# Worked problem: power, efficiency and constancy of a single-electron heat engine

## Problem

A normal-metal island is connected to two normal-metal leads by tunnel junctions. The left lead is hot, at $T_h$ = 0.2 K. The right lead and the island electrons are cold, at $T_c$ = 0.1 K; a cold bath at $T_c$ removes the heat that reaches the island. The right lead has the higher electrochemical potential for electrons, by $eV$ with $V$ = 5 × 10⁻⁶ V. Electrons that pass from left to right therefore deliver electrical work.

Model parameters:

- Each junction has an assumed tunnel resistance $R$ = 5 × 10⁵ Ω.
- The gate sets the energy cost of moving an electron from the left Fermi level to the island Fermi level. It has the assumed value $\delta_L$ = 0.026 meV, charging energy included.
- The island holds either 0 or 1 excess electron.
- Tunnelling is sequential, with energy-independent densities of states and tunnelling probabilities, and each metal keeps its Fermi distribution.

Find:

1. the mean power $P$ and its fluctuation rate $D_P=\lim_{t\to\infty}\mathrm{Var}(W)/t$, where $W$ is the work delivered in time $t$;
2. the efficiency $\eta$;
3. the limit that the thermodynamic uncertainty relation sets on $P$, and the limit on $\eta$ that follows from $P$, $D_P$ and the two temperatures;
4. the smallest $D_P$ that permits the same power at 0.9 and at 0.99 of the Carnot efficiency, between the same temperatures.

**Conventions.** $e>0$ is the elementary charge and $k$ is Boltzmann's constant. $P>0$ means delivered power. $J_h$ is the heat current out of the hot lead, and $J_c$ is the total heat current into the cold metals. The efficiencies are $\eta=P/J_h$ and $\eta_C=1-T_c/T_h$.

## Solution

### Step 1: tunnelling rates

Let $f_h$ and $f_c$ be Fermi functions of energy measured from the local Fermi level. An electron that leaves the left lead at energy $E$ arrives in the island at $E-\delta_L$. Call the rates into and out of the island $a,b$ at the left junction and $c,d$ at the right one. The golden rule gives

$$a=\frac{1}{e^2R}\int f_h(E)\,[1-f_c(E-\delta_L)]\,dE .$$

The rate $b$ has the integrand $[1-f_h(E)]\,f_c(E-\delta_L)$. The two integrands differ by $f_c(E-\delta_L)-f_h(E)$, whose integral is $\delta_L$, so

$$b=a+\frac{\delta_L}{e^2R}.$$

At the right junction the cost is $\delta_R=\delta_L-eV$ = 0.0210 meV. Both sides are at $T_c$, and the integral is elementary:

$$c=\frac{1}{e^2R}\,\frac{\delta_R}{e^{\delta_R/kT_c}-1},\qquad d=c+\frac{\delta_R}{e^2R}.$$

| Rate | Value (s⁻¹) |
|---|---|
| $a$, left lead to island | 5.61 × 10⁷ |
| $b$, island to left lead | 3.81 × 10⁸ |
| $c$, right lead to island | 2.51 × 10⁷ |
| $d$, island to right lead | 2.87 × 10⁸ |

### Step 2: power and fluctuations

Let $\Gamma=a+b+c+d$. The stationary occupation probabilities are $p_1=(a+c)/\Gamma$ and $p_0=1-p_1$.

Count the net number $N$ of electrons that enter the right lead. Attach $e^{\chi}$ to each jump $d$ and $e^{-\chi}$ to each jump $c$ in the master equation. The eigenvalue $\lambda(\chi)$ that vanishes at $\chi=0$ generates the long-time cumulants per unit time and obeys

$$\lambda^2+\Gamma\lambda=ad\,(e^{\chi}-1)+bc\,(e^{-\chi}-1).$$

Differentiating once and twice at $\chi=0$ gives the mean rate $j$ and the variance rate $D_N$:

$$j=\frac{ad-bc}{\Gamma},\qquad D_N=\frac{ad+bc-2j^2}{\Gamma}.$$

Here $j$ = 8.76 × 10⁶ s⁻¹ and $D_N$ = 3.41 × 10⁷ s⁻¹. Since $W=eVN$ at constant $V$,

$$P=eVj,\qquad D_P=(eV)^2D_N=V^2D_Q,$$

where $D_Q=e^2D_N$ is the variance rate of the transferred charge. The results are

- $P$ = 7.02 × 10⁻¹⁸ W,
- $D_P$ = 2.19 × 10⁻⁴¹ J² s⁻¹.

### Step 3: heat and efficiency

Each electron that leaves the hot lead at energy $E$ removes heat $E$, and each one that returns at $E$ brings it back. Thus

$$J_h=p_0h_{+}-p_1h_{-},\qquad h_{+}=\frac{1}{e^2R}\int E\,f_h(E)\,[1-f_c(E-\delta_L)]\,dE .$$

The return term $h_-$ contains the integrand of $b$ weighted by $E$. Subtracting the two integrands as before gives

$$h_-=h_++\frac{1}{e^2R}\left[\frac{\delta_L^2}{2}+\frac{\pi^2k^2}{6}\left(T_c^2-T_h^2\right)\right].$$

Numerically $J_h$ = 2.41 × 10⁻¹⁶ W. With $\eta_C$ = 0.500, the efficiency is $\eta$ = 0.0291.

### Step 4: entropy production

A left jump into the island turns heat $E$ from the hot lead into heat $E-\delta_L$ in the island. A right jump out of the island releases $\delta_R$ in the cold metals. Reverse jumps change the signs. In the steady state the net rate through each junction is $j$, so

$$J_c=J_h-\delta_Lj+\delta_Rj=J_h-P .$$

The entropy production rate is then

$$\sigma=\frac{J_c}{T_c}-\frac{J_h}{T_h}=\frac{J_h\,\eta_C-P}{T_c}=\frac{P(\eta_C-\eta)}{\eta\,T_c},$$

which equals 1.13 × 10⁻¹⁵ W K⁻¹.

### Step 5: the trade-off

The thermodynamic uncertainty relation applies to stationary Markov jump processes whose rates are constant in time and obey local detailed balance, with states that are even under time reversal. The charge states meet the last condition. For detailed balance, resolve the left jumps by $E$. The ratio of the inward to the outward rate at the same $E$ is

$$\frac{f_h(E)\,[1-f_c(E-\delta_L)]}{[1-f_h(E)]\,f_c(E-\delta_L)}=\exp\!\left[-\frac{E}{kT_h}+\frac{E-\delta_L}{kT_c}\right].$$

The exponent is the entropy change of the two metals divided by $k$, as required. The right junction follows with $T_h\to T_c$ and $\delta_L\to\delta_R$. For the work current the relation reads

$$\sigma D_P\ge 2kP^2 .$$

Insert $\sigma$ from Step 4 and divide by $P>0$:

$$\boxed{P\le \frac{D_P}{2kT_c}\,\frac{\eta_C-\eta}{\eta}}$$

The right-hand side is 1.28 × 10⁻¹⁶ W, and the engine's power of 7.02 × 10⁻¹⁸ W lies below it.

Solving the same inequality for $\eta$ gives a limit that contains no heat current:

$$\eta\le\frac{\eta_C}{1+2kT_cP/D_P}.$$

Power, its fluctuations and the two temperatures thus restrict the efficiency to at most 0.265. The value from Step 3, 0.0291, satisfies this limit.

### Step 6: approaching the Carnot efficiency

Solve the boxed inequality for $D_P$ and write $r=\eta/\eta_C$:

$$D_P\ge 2kT_cP\,\frac{r}{1-r}.$$

For $P$ = 7.02 × 10⁻¹⁸ W this requires:

| $r=\eta/\eta_C$ | Smallest $D_P$ (J² s⁻¹) | Relative to the engine above |
|---|---|---|
| 0.9 | 1.74 × 10⁻⁴⁰ | 7.97 |
| 0.99 | 1.92 × 10⁻³⁹ | 87.7 |

At fixed $P>0$ and $T_c>0$ the required $D_P$ grows without bound as $r\to1$. An engine in this class that approaches the Carnot efficiency at finite power must therefore have diverging power fluctuations. At fixed $V$, this means a diverging variance rate of the transferred charge, because $D_P=V^2D_Q$. If $D_P$ stays bounded instead, the boxed inequality forces $P\to0$ as $\eta\to\eta_C$.

The smallest $D_P$ allowed by the uncertainty relation is plotted against $r=\eta/\eta_C$, with $P$ = 7.02 × 10⁻¹⁸ W and $T_c$ = 0.1 K held fixed. It crosses the engine's own $D_P$ at $r$ = 0.530 and rises ever more steeply as $r\to1$.

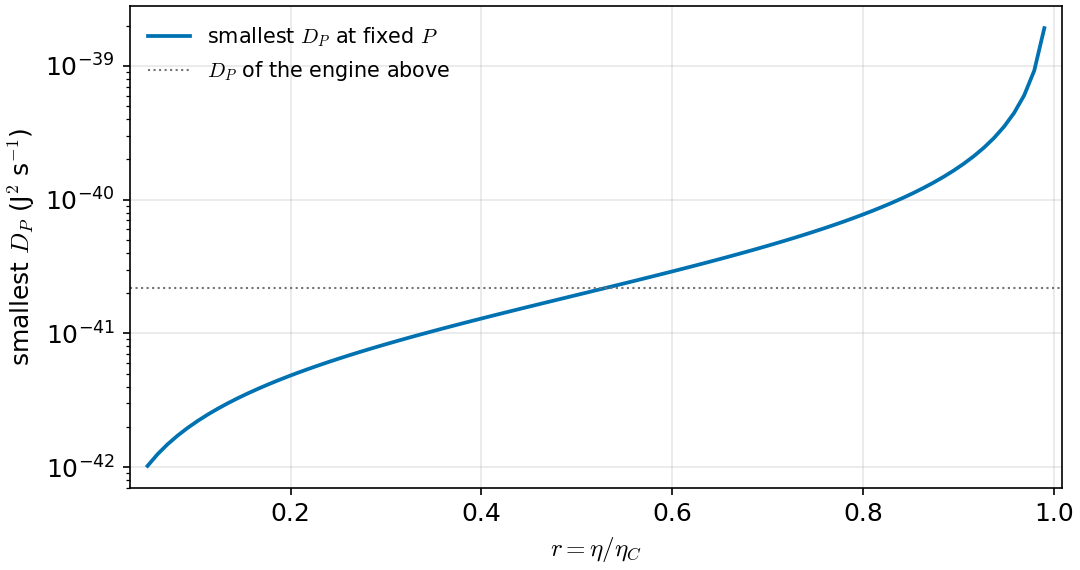

